A DIPOLE IN A CAVITY: CAVITY FIELD, REACTION FIELD AND ENHANCED MOMENT

Conventions. SI units are used. The surroundings are a linear, homogeneous and isotropic dielectric of relative static permittivity ε ≥ 1 without free charge. They fill all space outside a sphere of radius a. The centre of the sphere is the origin, r is the distance from it, and θ is the angle from the z axis. The field is minus the gradient of the potential φ, and a dipole moment points from negative to positive charge.

Five quantities must be kept apart:
E is the uniform field far from the sphere.
G is the cavity field, which E produces in the empty sphere.
R is the reaction field, which a dipole in the sphere receives back from the surroundings it has polarised.
μ is the permanent moment of the contents in vacuum, and m is their moment inside the dielectric at E = 0.

Cover the text below each "Predict" line until you have an answer.

PROBLEM 1. THE BUILDING BLOCKS

A uniform field along z and a point dipole along z both have potentials proportional to cos θ. Find the radial functions that can go with cos θ, and state the conditions at r = a.

Solution. Put φ = g(r) cos θ into Laplace's equation. The angular part of the Laplacian turns cos θ into −2 cos θ/r², so that

(r² g′)′ = 2g.

Predict: which powers of r solve this equation?

Try g = rˢ. The equation becomes s(s + 1) = 2, with the roots s = 1 and s = −2. The general solution is therefore

φ = (A r + B/r²) cos θ.

The term A r cos θ is a uniform field −A along z. The term B cos θ/r² is a dipole potential.

Two conditions hold at the wall. The potential is continuous. The normal component of the displacement is continuous too, because there is no free charge. With vacuum inside, the second condition reads

∂φ_in/∂r = ε ∂φ_out/∂r at r = a.

If a potential of this form meets both wall conditions, the far-field condition and the condition at the centre, the uniqueness theorem of electrostatics makes it the solution.

PROBLEM 2. THE CAVITY FIELD

The sphere is empty and the distant field is E along z. Find the field G inside.

Solution. First decide which terms survive in each region.

Predict: can the empty sphere contain a 1/r² term? Can the outside contain one?

Inside, a 1/r² term would need a dipole at the centre, and there is none. Outside, the term is allowed, since it vanishes far away. Hence

φ_in = −G r cos θ,
φ_out = (−E r + B/r²) cos θ.

Continuity of φ at r = a gives B/a³ = E − G.
Continuity of the displacement gives G = ε(E + 2B/a³).

Insert the first into the second: G = ε(3E − 2G). Collecting G gives

G = 3εE/(2ε + 1).

Predict: is G larger or smaller than E, and can it grow without limit as ε rises?

Rewrite the ratio as G/E = 3/2 − 3/[2(2ε + 1)]. It equals 1 at ε = 1, rises with ε, and stays below 3/2. The cavity field is thus at least as large as the distant field, but never reaches one and a half times its value.

PROBLEM 3. THE REACTION FIELD

Now remove the distant field and place a point dipole m, along z, at the centre of the cavity. Find the additional uniform field R that the surroundings produce inside.

Solution. The dipole supplies a known 1/r² term inside. The response of the surroundings must be regular at the centre.

Predict: which of the two building blocks can represent that response inside, and which one can appear outside?

Inside, the response is the uniform-field term. Outside, the dipole term is left, because the field must vanish far away:

φ_in = [m/(4πε₀r²) − R r] cos θ,
φ_out = (C/r²) cos θ.

Abbreviate k = m/(4πε₀a³) and c = C/a³. The wall conditions are

k − R = c,
2k + R = 2εc.

Eliminate c: 2k + R = 2εk − 2εR. Hence R(2ε + 1) = 2(ε − 1)k, or

R = f m, with f = 2(ε − 1)/[4πε₀a³(2ε + 1)].

For ε > 1 the factor f is positive, so the reaction field points along the dipole that causes it. At ε = 1 it vanishes.

The other unknown is c = 3k/(2ε + 1). A point dipole p embedded in an unbounded dielectric has the potential p cos θ/(4πε₀εr²). Comparison with φ_out shows that the dipole in the cavity looks from outside like an embedded dipole

p = 3εm/(2ε + 1).

The factor 3ε/(2ε + 1) is the one that turned E into G.

PROBLEM 4. THE SAME FIELD FROM THE CHARGE ON THE WALL

Derive R a second time by adding up the field of the polarisation charge on the cavity wall.

Solution. The polarisation outside is ε₀(ε − 1) times the field there. Its divergence vanishes outside the cavity, so the bound charge sits on the wall.

Predict: near the positive end of the dipole, is the wall charge positive or negative?

The radial field just outside the wall is 2c cos θ. The normal pointing out of the dielectric points into the cavity, which brings in a minus sign:

σ = −2ε₀(ε − 1)c cos θ.

The charge is negative near θ = 0, facing the positive end of the dipole. A wall element of charge σ dA contributes −σ cos θ dA/(4πε₀a²) to the z component of the field at the centre. With dA = 2πa² sin θ dθ,

R = (ε − 1)c ∫ cos²θ sin θ dθ, from 0 to π.

The integral is 2/3. With c = 3k/(2ε + 1) this gives

R = 2(ε − 1)k/(2ε + 1),

in agreement with Problem 3. The direction is now plain as well: negative charge ahead of the dipole and positive charge behind it produce a field that points forward.

PROBLEM 5. HOW POLARISABLE ARE THE CONTENTS?

The contents of the cavity carry a permanent moment and can also be polarised. Model their polarisability α by that of a sphere of radius a and relative permittivity n² in vacuum, where n² ≥ 1 describes the electronic response. Find α.

Solution. Let a uniform field F along z act on this sphere. The potentials have the same form as in Problem 2, but the dielectric is now inside. Call the field inside F_in.

Predict: will F_in be larger or smaller than F?

The wall conditions are

B/a³ = F − F_in,
n²F_in = F + 2B/a³.

Elimination of B gives F_in = 3F/(n² + 2), which is smaller than F for n² > 1. The polarisation inside is ε₀(n² − 1)F_in and is uniform. Multiply it by the volume 4πa³/3 to obtain the induced moment:

induced moment = 4πε₀a³ F (n² − 1)/(n² + 2).

Therefore

α/(4πε₀a³) = (n² − 1)/(n² + 2).

In what follows, the contents are represented by a point at the centre of the cavity that carries the permanent moment μ and this isotropic polarisability α.

PROBLEM 6. THE ENHANCED MOMENT

Put the contents into the cavity without a distant field. Find their moment m.

Solution. The permanent moment polarises the surroundings. The reaction field then induces a further moment in the contents, and this in turn raises the reaction field.

Predict: write one equation that contains the whole loop.

The field acting on the contents is R = f m, with the full moment m and not μ alone. So

m = μ + αf m, and hence m = μ/(1 − αf).

The loop factor is

αf = [(n² − 1)/(n² + 2)] · [2(ε − 1)/(2ε + 1)].

The radius has cancelled. Both brackets lie between 0 and 1, so αf < 1 and the denominator cannot vanish. The successive rounds of the loop form the convergent series μ(1 + αf + (αf)² + …), which has the same sum.

Now bring 1 − αf over a common denominator. Its numerator is

(n² + 2)(2ε + 1) − 2(n² − 1)(ε − 1)
= (2εn² + n² + 4ε + 2) − (2εn² − 2n² − 2ε + 2)
= 3n² + 6ε
= 3(2ε + n²).

The result is

m = μ (n² + 2)(2ε + 1)/[3(2ε + n²)].

Predict: what should happen for ε = 1, for n² = 1, and for very large ε?

For ε = 1 nothing reacts, and the formula gives m = μ. For n² = 1 the contents cannot be polarised, and again m = μ. For ε → ∞ the ratio m/μ tends to (n² + 2)/3. Since (2ε + 1)/(2ε + n²) = 1 − (n² − 1)/(2ε + n²), the ratio rises steadily towards this limit when n² > 1.

PROBLEM 7. WHICH FIELD TURNS THE DIPOLE?

Restore the distant field E along z and let μ make the angle θ with it. Find the energy that governs the orientation.

Solution. By superposition, the contents now feel G plus the reaction field of their total moment m_t, written as vectors:

m_t = μ + α(G + f m_t), so m_t = (μ + αG)/(1 − αf).

The torque on the contents is m_t × (G + f m_t).

Predict: which part of this torque vanishes?

The reaction field is parallel to m_t, so it exerts no torque. What remains is m_t × G. The part of m_t along G drops out too, which leaves

torque = μ × G/(1 − αf) = m × G.

Here m is the enhanced moment of Problem 6, directed along μ. Integrating the torque over the angle gives the orientation energy

U(θ) = −mG cos θ,

up to a term independent of θ. The reaction field thus enters through the size of m, and the direction is governed by G.

Suppose someone ignores the cavity and writes U = −p_app E cos θ. The apparent moment is then

p_app = mG/E = μ ε(n² + 2)/(2ε + n²).

The factor 2ε + 1 has cancelled between m and G.

PROBLEM 8. AN OFF-CENTRE Li⁺ ION IN KCl

A Li⁺ ion replaces K⁺ in KCl and sits off the centre of its site. Treat it as a dipole in a cavity and find m and R.

Data. The compiled values for KCl are: lattice constant L = 6.29 Å at 300 K (Wikipedia), static permittivity ε = 4.815 at 300 K (Andeen 1970), and high-frequency permittivity 2.2 (Pishtshev 2010, temperature not stated). The crystal is cubic, so its linear permittivity is a scalar, as the derivation requires.

Model. Three assumptions complete the description:
(i) The ion carries the charge +e and is displaced by an assumed distance d = 0.5 Å.
(ii) The cavity is assumed to have the volume of one KCl formula unit.
(iii) The contents are assumed to have the electronic response n² = 2.2 of the host.

Solution. Start with the bare moment.

Predict: the ion has a net charge. Why can the defect still be treated as a dipole?

Compare the crystal with the ion displaced to the same crystal with the ion centred. The difference is a charge +e at the new position and −e at the old one. Its dipole moment is μ = ed = 0.500 e Å. The model keeps this moment and places it at the centre of the cavity.

Next comes the radius. The cubic cell of the rock-salt structure holds four formula units, so 4πa³/3 = L³/4 and

a = L [3/(16π)]^(1/3) = 2.46 Å.

The loop factor is αf = 0.205. The enhancement follows from Problem 6:

m/μ = (n² + 2)(2ε + 1)/[3(2ε + n²)] = 1.258,
m = 0.629 e Å.

The reaction field is

R = f m = 4.38 V/nm.

Predict: if the cavity radius were doubled, with n² kept fixed, how would m and R change?

The moment m would stay the same, because a cancels in αf. The reaction field would fall to one eighth, because f varies as 1/a³. Within this model the enhancement is therefore independent of assumption (ii), while R depends on it strongly.

How much of the enhancement comes from the ions of the host? Let the host respond with its electrons alone by setting ε = n². The formula reduces to

m/μ = (n² + 2)(2n² + 1)/(9n²) = 1.145.

This is smaller than the value with the static permittivity. The difference, 0.113 in units of μ, is the contribution of the slower, ionic response. The static value applies when the ion stays in one position long enough for that response to be complete.

PROBLEM 9. THE Li⁺ DIPOLE IN AN APPLIED FIELD

Apply a macroscopic field E = 10⁶ V/m along [100] at T = 300 K. Assume that the ion has eight positions of equal energy, displaced along the ⟨111⟩ directions, and that it reaches classical thermal equilibrium among them. The dipoles are taken to be so dilute that they do not interact. Find the mean of cos θ.

Solution. The field that turns the dipole is the cavity field:

G = 3εE/(2ε + 1) = 1.359 E = 1.36 × 10⁶ V/m.

Predict: how many different energies do the eight positions have?

There are two. Each ⟨111⟩ direction makes cos θ = +1/√3 or −1/√3 with [100], and each sign occurs four times. Define x = mG/(k_B T). The Boltzmann weights are exp(+x/√3) and exp(−x/√3), so

⟨cos θ⟩ = (1/√3) tanh(x/√3).

Here x = 0.00331, which gives ⟨cos θ⟩ = 0.00110.

Predict: what does the formula become for small x?

Since tanh y → y for small y, the mean tends to x/3. For the present x, the two expressions agree to better than one part in ten thousand.

What would the bare estimate give? It uses μE in place of mG. In the small-x limit its result is too small by the factor

mG/(μE) = ε(n² + 2)/(2ε + n²) = 1.709.

This factor is the product of the moment enhancement 1.258 and the cavity-field ratio 1.359.

The enhancement factors m/μ and G/E and their product mG/(μE) are plotted against the static permittivity ε of the surroundings, with n² = 2.2 held fixed; the vertical line marks KCl. All three start from 1 at ε = 1 and rise ever more slowly towards their limits. For every ε > 1 shown, the cavity-field ratio is the larger of the two contributions.

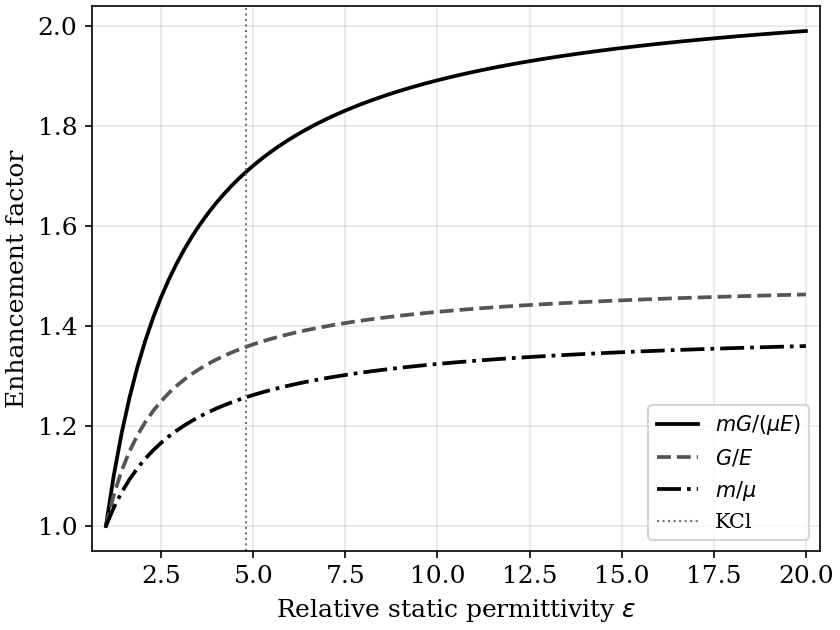

Now run the argument backwards. Suppose that a made-up measurement of the orientation, analysed with U = −p_app E cos θ, yields p_app = 1.0 e Å.

Predict: is the true displacement of the charge e larger or smaller than 1.0 Å?

It is smaller, because the measured quantity contains both enhancements. Division by the factor above gives

μ = p_app (2ε + n²)/[ε(n² + 2)] = 0.585 e Å,

which corresponds to a displacement of 0.585 Å for the charge e.

THE CHAIN IN FOUR LINES

Cavity field: G = 3εE/(2ε + 1).
Reaction field: R = f m, with f = 2(ε − 1)/[4πε₀a³(2ε + 1)].
Enhanced moment: m = μ(n² + 2)(2ε + 1)/[3(2ε + n²)].
Orientation energy: U = −mG cos θ.

The premises are a spherical cavity, a linear isotropic continuum outside it, a central point dipole, and the polarisability α = 4πε₀a³(n² − 1)/(n² + 2).